\section*{Growth in an isolated circular window: bounds and response}

\subsection*{Result}

A flat circular window of radius $a$ lies in an infinite inert mask, level with it. Germane diffuses through the half-space above with constant diffusivity $D$, in a steady state, without convection or gas-phase reaction. Its number concentration $C$ tends to $C_0$ far away. The window consumes the flux $kC$, and each consumed molecule adds one Ge atom to the film. With $N$ the number of Ge atoms per film volume and $G$ the growth rate averaged over the window, define
\begin{equation}
\eta=\frac{GN}{kC_0},\qquad \kappa=\frac{ka}{D}.
\label{def}
\end{equation}
Then $\eta$ depends on $\kappa$ alone, and for every $\kappa>0$
\begin{equation}
L(\kappa)=\frac{1}{1+8\kappa/(3\pi)}\;\le\;\eta\;\le\;\frac{1}{1+\pi\kappa/4}=U(\kappa).
\label{bounds}
\end{equation}
Moreover, $\eta$ falls and $\kappa\eta$ rises strictly as $\kappa$ grows. The ratio $U/L$ rises with $\kappa$ from 1 towards $32/(3\pi^2)$, which is 1.081.

\subsection*{Question}

Ge grows from germane in a window of radius 20 $\mu$m at 600 $^\circ$C. The model assumes $k=$ 100 cm/s and $D=$ 4 cm$^2$/s at this temperature and the initial total pressure. How does $G$ respond to each of these changes, made separately from the initial state?

\begin{enumerate}
\item The radius becomes 200 $\mu$m.
\item The total pressure is halved at fixed germane partial pressure.
\item The temperature becomes 650 $^\circ$C at fixed total and partial pressures.
\item The far germane concentration $C_0$ is doubled.
\end{enumerate}

The model takes $D\propto T^m/p$, with $p$ the total pressure and an assumed exponent $m=$ 1.75. It takes $k\propto\exp[-E/(k_BT)]$, independent of pressure, with an assumed activation energy $E=$ 1 eV. The gas is ideal, so $C_0\propto 1/T$ at fixed partial pressure.

\subsection*{Prediction by reasoning}

\textbf{Radius.} A tenfold radius makes $\kappa$ ten times larger, while $kC_0$ stays fixed. Since $\eta$ falls, $G$ falls. The total uptake is
\begin{equation}
\pi a^2GN=\pi aDC_0\,(\kappa\eta).
\end{equation}
Both $a$ and $\kappa\eta$ rise, so the uptake grows by more than a factor of 10. It grows by less than 100, because the area grows by 100 and $G$ falls.

\textbf{Pressure.} Halving $p$ doubles $D$ and halves $\kappa$. Hence $G$ rises. Since $\eta<1$ after the change, the factor of increase is below $1/\eta$ of the initial state, and so below $1/L=$ 1.042.

\textbf{Temperature.} Heating multiplies $k$ by 2.05 and $D$ by 1.10, so $\kappa$ rises. Write $GN=(DC_0/a)\,\kappa\eta$. Here $DC_0\propto T^{m-1}$ rises, and so does $\kappa\eta$; therefore $G$ rises. Its factor of increase stays below that of $kC_0$, which is 1.943, because $\eta$ falls.

\textbf{Concentration.} $C_0$ does not enter $\kappa$, so $\eta$ is unchanged and $G$ doubles.

\subsection*{Prediction by calculation}

Let 1 and 2 denote the states before and after a change, and let $F=k_2C_{0,2}/(k_1C_{0,1})$. Equation (\ref{bounds}) gives
\begin{equation}
F\,\frac{L(\kappa_2)}{U(\kappa_1)}\le\frac{G_2}{G_1}\le F\,\frac{U(\kappa_2)}{L(\kappa_1)}.
\label{ratio}
\end{equation}
For the doubled concentration, $\eta$ cancels and the ratio is 2. The other entries below are rounded values of the bounds.

\begin{center}
\begin{tabular}{lcccc}
State & $\kappa$ & $L$ & $U$ & $G_2/G_1$ \\ \hline
Initial & 0.0500 & 0.9593 & 0.9622 & 1 \\
Larger radius & 0.500 & 0.7020 & 0.7180 & 0.7296 to 0.7485 \\
Half pressure & 0.0250 & 0.9792 & 0.9807 & 1.018 to 1.022 \\
Higher temperature & 0.0932 & 0.9267 & 0.9318 & 1.871 to 1.887 \\
Double $C_0$ & 0.0500 & 0.9593 & 0.9622 & 2 \\
\end{tabular}
\end{center}

The intervals confirm all the predicted signs. For the larger radius, the total uptake increases by a factor between 73.0 and 74.9. These sizes belong to the model with its assumed parameters.

The normalised growth rate $\eta$ lies between the bounds $L(\kappa)$ and $U(\kappa)$, plotted here against $\kappa$. Vertical lines mark the initial state and the larger radius, at $\kappa=$ 0.0500 and 0.500, with the same $k$ and $D$. Both bounds fall from near 1 at small $\kappa$ towards zero at large $\kappa$, and the gap between them stays narrow throughout.

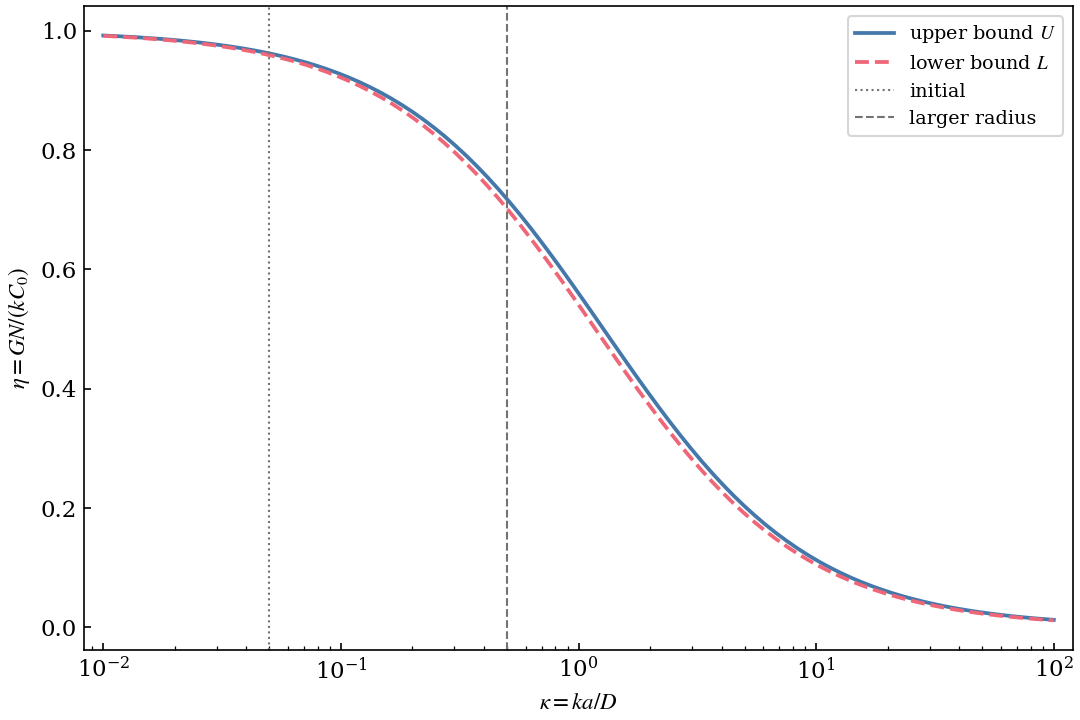

\subsection*{Proof}

Measure lengths in units of $a$ and put $C=C_0(1-u)$. Then $u$ is harmonic for $z>0$ and decays at infinity. On the plane, $\partial_zu=0$ for $r>1$ and $-\partial_zu=\kappa(1-u)$ on the disc $r<1$. Equation (\ref{def}) becomes $\eta=\pi^{-1}\int(1-u)\,dA$, where area integrals run over the disc.

\paragraph{Upper bound.} For decaying trial fields $v$ with finite gradient energy, define
\begin{equation}
\mathcal E_\kappa[v]=\frac{1}{\pi\kappa}\int|\nabla v|^2dV+\frac1\pi\int(1-v)^2dA .
\label{energy}
\end{equation}
Put $v=u+w$. Green's identity gives $\int\nabla u\cdot\nabla w\,dV=\kappa\int(1-u)w\,dA$, so the terms linear in $w$ cancel. The remaining terms in $w$ are nonnegative, and $u$ minimises $\mathcal E_\kappa$. Setting $w=u$ in the same identity gives $\mathcal E_\kappa[u]=\eta$.

For a trial field, use oblate coordinates $r=\cosh\xi\sin\theta$, $z=\sinh\xi\cos\theta$, with $\xi\ge0$ and $0\le\theta\le\pi/2$, and set
\begin{equation}
\phi=\frac2\pi\arcsin\frac{1}{\cosh\xi}.
\end{equation}
Since $\cosh\xi\,\partial_\xi\phi=-2/\pi$ is constant, $\phi$ is harmonic. It equals 1 on the disc ($\xi=0$) and has no normal derivative on the mask ($\theta=\pi/2$). On the disc $-\partial_z\phi=2/(\pi\sqrt{1-r^2})$, so
\begin{equation}
\int|\nabla\phi|^2dV=\int_0^1\frac{2}{\pi\sqrt{1-r^2}}\,2\pi r\,dr=4 .
\end{equation}
With $v=\beta\phi$,
\begin{equation}
\eta\le\frac{4\beta^2}{\pi\kappa}+(1-\beta)^2 .
\end{equation}
The minimum lies at $\beta=\pi\kappa/(4+\pi\kappa)$ and equals $U(\kappa)$.

\paragraph{Lower bound.} Let $f=1-u$ on the disc. A point source on a reflecting plane spreads its flux over a hemisphere, so
\begin{equation}
f+\kappa Sf=1,\qquad (Sg)(\mathbf r)=\frac1{2\pi}\int\frac{g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA'.
\end{equation}
The operator $S$ is symmetric, and $\int g\,Sg\,dA$ is the gradient energy of the field produced by $g$, hence nonnegative. Therefore $B(g,h)=\int gh\,dA+\kappa\int g\,Sh\,dA$ is an inner product. The integral equation gives $B(1,f)=\pi$ and $B(f,f)=\int f\,dA=\pi\eta$.

For $B(1,1)$, build the disc from rings. At the edge of a disc of radius $r$, the integral of inverse distance is $\int_{-\pi/2}^{\pi/2}2r\cos\vartheta\,d\vartheta=4r$. Counting each pair of elements in both orders,
\begin{equation}
\iint\frac{dA\,dA'}{|\mathbf r-\mathbf r'|}=2\int_0^1 4r\,2\pi r\,dr=\frac{16\pi}{3},
\qquad B(1,1)=\pi+\frac{8\kappa}{3}.
\end{equation}
The Cauchy--Schwarz inequality $B(1,f)^2\le B(1,1)B(f,f)$ now reads $\pi^2\le(\pi+8\kappa/3)\pi\eta$, which is $\eta\ge L(\kappa)$.

\paragraph{Monotonicity.} Let $\kappa_2>\kappa_1$, with solutions $u_2$ and $u_1$. Neither integral in (\ref{energy}) vanishes for a solution: $u=0$ throughout violates the disc condition, while $u=1$ on the disc gives zero flux and hence $u=0$. Using $u_1$ as trial field at $\kappa_2$ gives $\eta(\kappa_2)\le\mathcal E_{\kappa_2}[u_1]<\eta(\kappa_1)$. Using $u_2$ at $\kappa_1$ gives $\kappa_1\eta(\kappa_1)\le\kappa_1\mathcal E_{\kappa_1}[u_2]<\kappa_2\eta(\kappa_2)$.